# Orientation average of field-assisted bond breaking

## Premises and conventions

A dielectric contains many bonds of one kind. Each bond can break irreversibly, independently of the others. The premises are:

1. **Uniform field.** The macroscopic field has constant magnitude $E\ge 0$ and one direction throughout the dielectric.
2. **Linear barrier shift.** Each bond carries a vector $\mathbf p$ of fixed magnitude $p$, and its barrier is
$$H(\theta)=H_0-\mathbf p\cdot\mathbf E=H_0-pE\cos\theta ,$$
where $\theta$ is the angle between $\mathbf p$ and $\mathbf E$. This relation defines $p$ as an effective moment referred to the macroscopic field. Any factor between local and macroscopic field is contained in $p$.
3. **Positive barriers.** $pE<H_0$, so that $H(\theta)>0$ at every angle.
4. **Thermal activation.** A bond at angle $\theta$ breaks at the rate
$$k(\theta)=\nu\,e^{-H(\theta)/k_BT},$$
with one attempt frequency $\nu$ for all orientations.
5. **Isotropy.** Before stress, all directions of $\mathbf p$ are equally probable. The bonds do not rotate during stress.

Define the zero-field rate and the reduced field:
$$k_0=\nu\,e^{-H_0/k_BT},\qquad x=\frac{pE}{k_BT}.$$
Premises 2 and 4 then give
$$k(\theta)=k_0\,e^{x\cos\theta}.$$
Bonds with $\cos\theta>0$ are weakened by the field. Bonds with $\cos\theta<0$ are strengthened by it.

Angle brackets denote an average over the initial, isotropic population.

## The average

**Step 1: distribution of the cosine.** Isotropy means that the probability of a direction is its solid angle divided by $4\pi$:
$$dP=\frac{\sin\theta\,d\theta\,d\varphi}{4\pi}.$$
The rate does not depend on $\varphi$. Integrating over $\varphi$ from $0$ to $2\pi$ leaves $dP=\tfrac12\sin\theta\,d\theta$. With $u=\cos\theta$ and $|du|=\sin\theta\,d\theta$,
$$dP=\tfrac12\,du,\qquad -1\le u\le 1 .$$
The cosine is uniformly distributed.

**Step 2: integration.** For $x>0$,
$$\bar k\equiv\langle k\rangle=\frac{k_0}{2}\int_{-1}^{1}e^{xu}\,du=\frac{k_0}{2}\,\frac{e^{x}-e^{-x}}{x}.$$
Hence
$$\boxed{\;\bar k=k_0\,g(x),\qquad g(x)=\frac{\sinh x}{x}\;}$$
At $x=0$ the integrand is 1, so $g(0)=1$. The function $g$ is even: reversing the field leaves the mean rate of an isotropic population unchanged.

## Low field

Expand the exponential under the integral. The series converges uniformly on $-1\le u\le1$, so it may be averaged term by term. Odd powers of $u$ average to zero. Even powers give
$$\langle u^{2n}\rangle=\frac12\int_{-1}^{1}u^{2n}\,du=\frac{1}{2n+1}.$$
Therefore
$$g(x)=\sum_{n=0}^{\infty}\frac{x^{2n}}{(2n)!\,(2n+1)}=\sum_{n=0}^{\infty}\frac{x^{2n}}{(2n+1)!}=1+\frac{x^2}{6}+\frac{x^4}{5!}+\dots$$
The linear term is absent because, to first order, the gain of bonds along the field cancels the loss of bonds against it. The quadratic term remains because the exponential is convex.

**Error bound.** Put $n=m+2$ in the terms beyond $x^2/6$. Their sum is
$$r(x)=x^4\sum_{m=0}^{\infty}\frac{x^{2m}}{(2m+5)!}.$$
Compare two products of $2m$ factors each:
$$\frac{(2m+5)!}{5!}=6\cdot7\cdots(2m+5),\qquad (2m+1)!=2\cdot3\cdots(2m+1).$$
Each factor of the first exceeds its partner in the second by 4. So $(2m+5)!\ge 5!\,(2m+1)!$, and
$$0\le r(x)\le\frac{x^4}{5!}\,g(x).$$
The form $1+x^2/6$ lies below $g$ for $x>0$, with a relative error of at most $x^4/5!$. A relative error no larger than $\varepsilon$ is guaranteed for
$$x\le x_{\rm low}=(5!\,\varepsilon)^{1/4}.$$

## High field

Measure the cosine from its most favourable value, $v=1-u$:
$$g(x)=\frac{e^x}{2}\int_0^2e^{-xv}\,dv=\frac{e^x}{2x}\left(1-e^{-2x}\right).$$
For $x\to\infty$ the bracket tends to 1, so
$$g(x)\sim\frac{e^x}{2x}.$$
This form lies above $g$. Its relative excess is
$$\frac{e^x/(2x)-g}{g}=\frac{1}{1-e^{-2x}}-1=\frac{1}{e^{2x}-1}.$$
It stays at or below $\varepsilon$ for
$$x\ge x_{\rm high}=\tfrac12\ln\!\left(1+\frac1\varepsilon\right).$$

**Meaning of the factor $1/(2x)$.** A fully aligned population would have the enhancement $e^x$. Consider the cap of directions with $v\le 1/x$, for $x\ge\tfrac12$. Since $v$ is uniform on $[0,2]$, the cap holds the fraction $1/(2x)$ of all bonds. Its half-angle is $\arccos(1-1/x)$. Its share of the initial breaking events is
$$\frac{\int_0^{1/x}e^{-xv}dv}{\int_0^2e^{-xv}dv}=\frac{1-e^{-1}}{1-e^{-2x}}.$$
As $x$ grows, the cap shrinks to zero size, while its share tends to $1-e^{-1}$.

## Which bonds break first

At the start of stress, the cosine of a breaking bond has the density
$$w(u)=\frac{e^{xu}}{\int_{-1}^{1}e^{xu'}du'}=\frac{x\,e^{xu}}{2\sinh x}.$$
Its mean follows by differentiating the normalising integral:
$$\langle u\rangle_w=\frac{d}{dx}\ln\frac{\sinh x}{x}=\coth x-\frac1x\equiv L(x).$$
This is the Langevin function. Here it describes selection by the breaking rate, since premise 5 excludes rotation of the bonds.

The share of initial events with $\cos\theta>0$ is
$$\frac{\int_0^1e^{xu}du}{\int_{-1}^1e^{xu}du}=\frac{e^x-1}{e^x-e^{-x}}=\frac{1}{1+e^{-x}}.$$
The last step uses $e^x-e^{-x}=(e^x-1)(1+e^{-x})$.

## Field acceleration

Hold $T$, $\nu$, $H_0$ and $p$ fixed. The chain rule with $dx/dE=p/k_BT$ gives the local acceleration factor
$$\gamma\equiv\frac{d\ln\bar k}{dE}=\frac{p}{k_BT}\,L(x).$$
Its limits follow from those of $g$:

- For $x\to0$, $\ln g\simeq x^2/6$, so $L\simeq x/3$ and $\gamma\simeq p^2E/[3(k_BT)^2]$.
- For $x\to\infty$, $L\to1$ and $\gamma\to p/k_BT$.

Between the limits $\gamma$ rises monotonically, because
$$L'(x)=\frac1{x^2}-\frac1{\sinh^2x}>0,$$
which follows from $\sinh x>x$ for $x>0$.

If a measured slope is converted to a moment as though all bonds were aligned, the result is
$$p_{\rm app}=k_BT\,\gamma=p\,L(x).$$
It is smaller than $p$, since $L$ is the mean of a cosine distributed over $[-1,1]$.

## Apparent activation energy

Let $b=1/k_BT$ and hold $E$, $\nu$, $H_0$ and $p$ fixed. Then
$$\ln\bar k=\ln\nu-bH_0+\ln g(b\,pE).$$
The Arrhenius slope is
$$H_{\rm app}\equiv-\frac{d\ln\bar k}{db}=H_0-pE\,L(x).$$
This is the mean barrier of the bonds that break first, because $\langle H\rangle_w=H_0-pE\langle u\rangle_w$. For large $x$, $L\simeq1-1/x$ gives $H_{\rm app}\simeq H_0-pE+k_BT$. The additional $k_BT$ comes from the spread of orientations.

## From mean rate to broken fraction

A bond at cosine $u$ survives to time $t$ with probability $e^{-k(u)t}$. The surviving fraction of the population is
$$S(t)=\left\langle e^{-kt}\right\rangle=\frac12\int_{-1}^{1}\exp\!\left(-k_0t\,e^{xu}\right)du .$$
Substitute $s=k_0t\,e^{xu}$, so that $du=ds/(xs)$. With $E_1(z)=\int_z^\infty e^{-s}ds/s$,
$$S(t)=\frac{E_1(k_0t\,e^{-x})-E_1(k_0t\,e^{x})}{2x}.$$

**Role of $\bar k$.** Differentiation at $t=0$ gives $-S'(0)=\langle k\rangle=\bar k$. The mean rate is therefore the initial hazard. At later times the hazard is
$$h(t)=-\frac{S'}{S}=\frac{\langle k\,e^{-kt}\rangle}{\langle e^{-kt}\rangle}.$$
Its derivative is minus the variance of $k$ among the survivors. For $x>0$ that variance is positive, so $h$ falls with time: the well-aligned bonds are used up first. Jensen's inequality for the convex exponential gives
$$S(t)\ge e^{-\bar kt}.$$

**Small broken fraction.** For $z\ge0$, $z-z^2/2\le1-e^{-z}\le z$. Set $z=kt$ and average:
$$\bar kt-\tfrac12\langle k^2\rangle t^2\le1-S(t)\le\bar kt .$$
The second moment is the same integral with $2x$ in place of $x$, so $\langle k^2\rangle=k_0^2\,g(2x)$. Using $\sinh2x=2\sinh x\cosh x$,
$$\frac{\langle k^2\rangle}{\bar k^2}=\frac{\sinh 2x}{2x}\,\frac{x^2}{\sinh^2x}=x\coth x .$$
With $y=\bar kt$,
$$y\left(1-\frac{y}{2}\,x\coth x\right)\le1-S\le y .$$
When $y\,x\coth x\ll2$, the time to a fixed broken fraction is proportional to $1/\bar k$. Its logarithm then has the field slope $-\gamma$.

**Mean lifetime of a bond.** Each bond has the mean lifetime $1/k(u)$. The population average is
$$\left\langle\frac1k\right\rangle=\frac{1}{2k_0}\int_{-1}^{1}e^{-xu}du=\frac{g(x)}{k_0}.$$
It increases with field, because bonds against the field dominate it. It exceeds $1/\bar k$ by the factor $g^2$. The early broken fraction is therefore governed by $\bar k$, and $\langle1/k\rangle$ cannot replace $1/\bar k$ in it.

## Illustration: model SiOCH spacer

**Inputs.** The field is $E$ = 2 × 10⁶ V/cm and the temperature is 100 °C, or $T$ = 373.15 K. The bonds of the model spacer have an assumed effective moment $p=q_e\ell$, where $q_e$ is the elementary charge and $\ell$ = 8 Å, and an assumed zero-field barrier $H_0$ = 1.5 eV. The results below belong to this model.

**Reduced field.** The largest barrier shift is $pE$ = 0.160 eV, which is below $H_0$ as premise 3 requires. The thermal energy is $k_BT$ = 0.0322 eV. Their ratio is
$x$ = 4.98.

**Enhancement of the mean rate.**

| Expression | $\bar k/k_0$ |
|---|---|
| full average, $\sinh x/x$ | 14.6 |
| low-field form, $1+x^2/6$ | 5.13 |
| high-field form, $e^x/(2x)$ | 14.6 |
| all bonds aligned, $e^x$ | 145 |

For a relative error of at most $\varepsilon$ = 0.01, the low-field form is guaranteed up to 4.21 × 10⁵ V/cm. The high-field form meets the same limit from 9.28 × 10⁵ V/cm upward. The stated field lies in the second range.

The full average is compared with its low-field and high-field forms as the field varies, at fixed $T$ = 373.15 K and $\ell$ = 8 Å. The low-field form follows the full average at weak field and falls increasingly below it as the field rises, whereas the high-field form starts too high and then merges with it. The vertical lines mark the two field limits for $\varepsilon$ = 0.01; between them neither form is guaranteed to this accuracy.

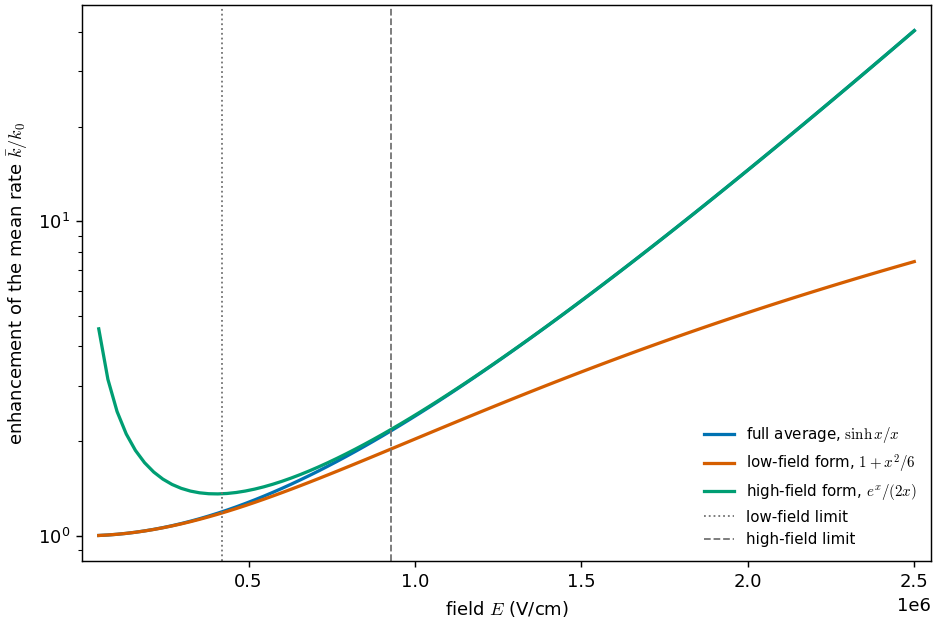

**Selection of bonds.** The cap $1-\cos\theta\le1/x$ has a half-angle of 37.0°. It holds the fraction 0.100 of the bonds and supplies the fraction 0.632 of the initial breaking events. The fraction of initial events with $\cos\theta>0$ is 0.993.

**Slopes.** With $L(x)$ = 0.799, the field acceleration is $\gamma$ = 1.99 × 10⁻⁶ cm/V. Read as though all bonds were aligned, it gives an apparent length $p_{\rm app}/q_e$ = 6.39 Å. The apparent activation energy is $H_{\rm app}$ = 1.37 eV.

**Broken fraction.** At $\bar kt$ = 0.01, the closed form for $S$ gives a broken fraction of 0.00976, between the bounds 0.00975 and 0.01. At $\bar kt=1$, the surviving fraction is 0.711, whereas a single rate $\bar k$ for all bonds would leave 0.368. The mean rate thus fixes the early damage, and the spread of orientations slows the later damage.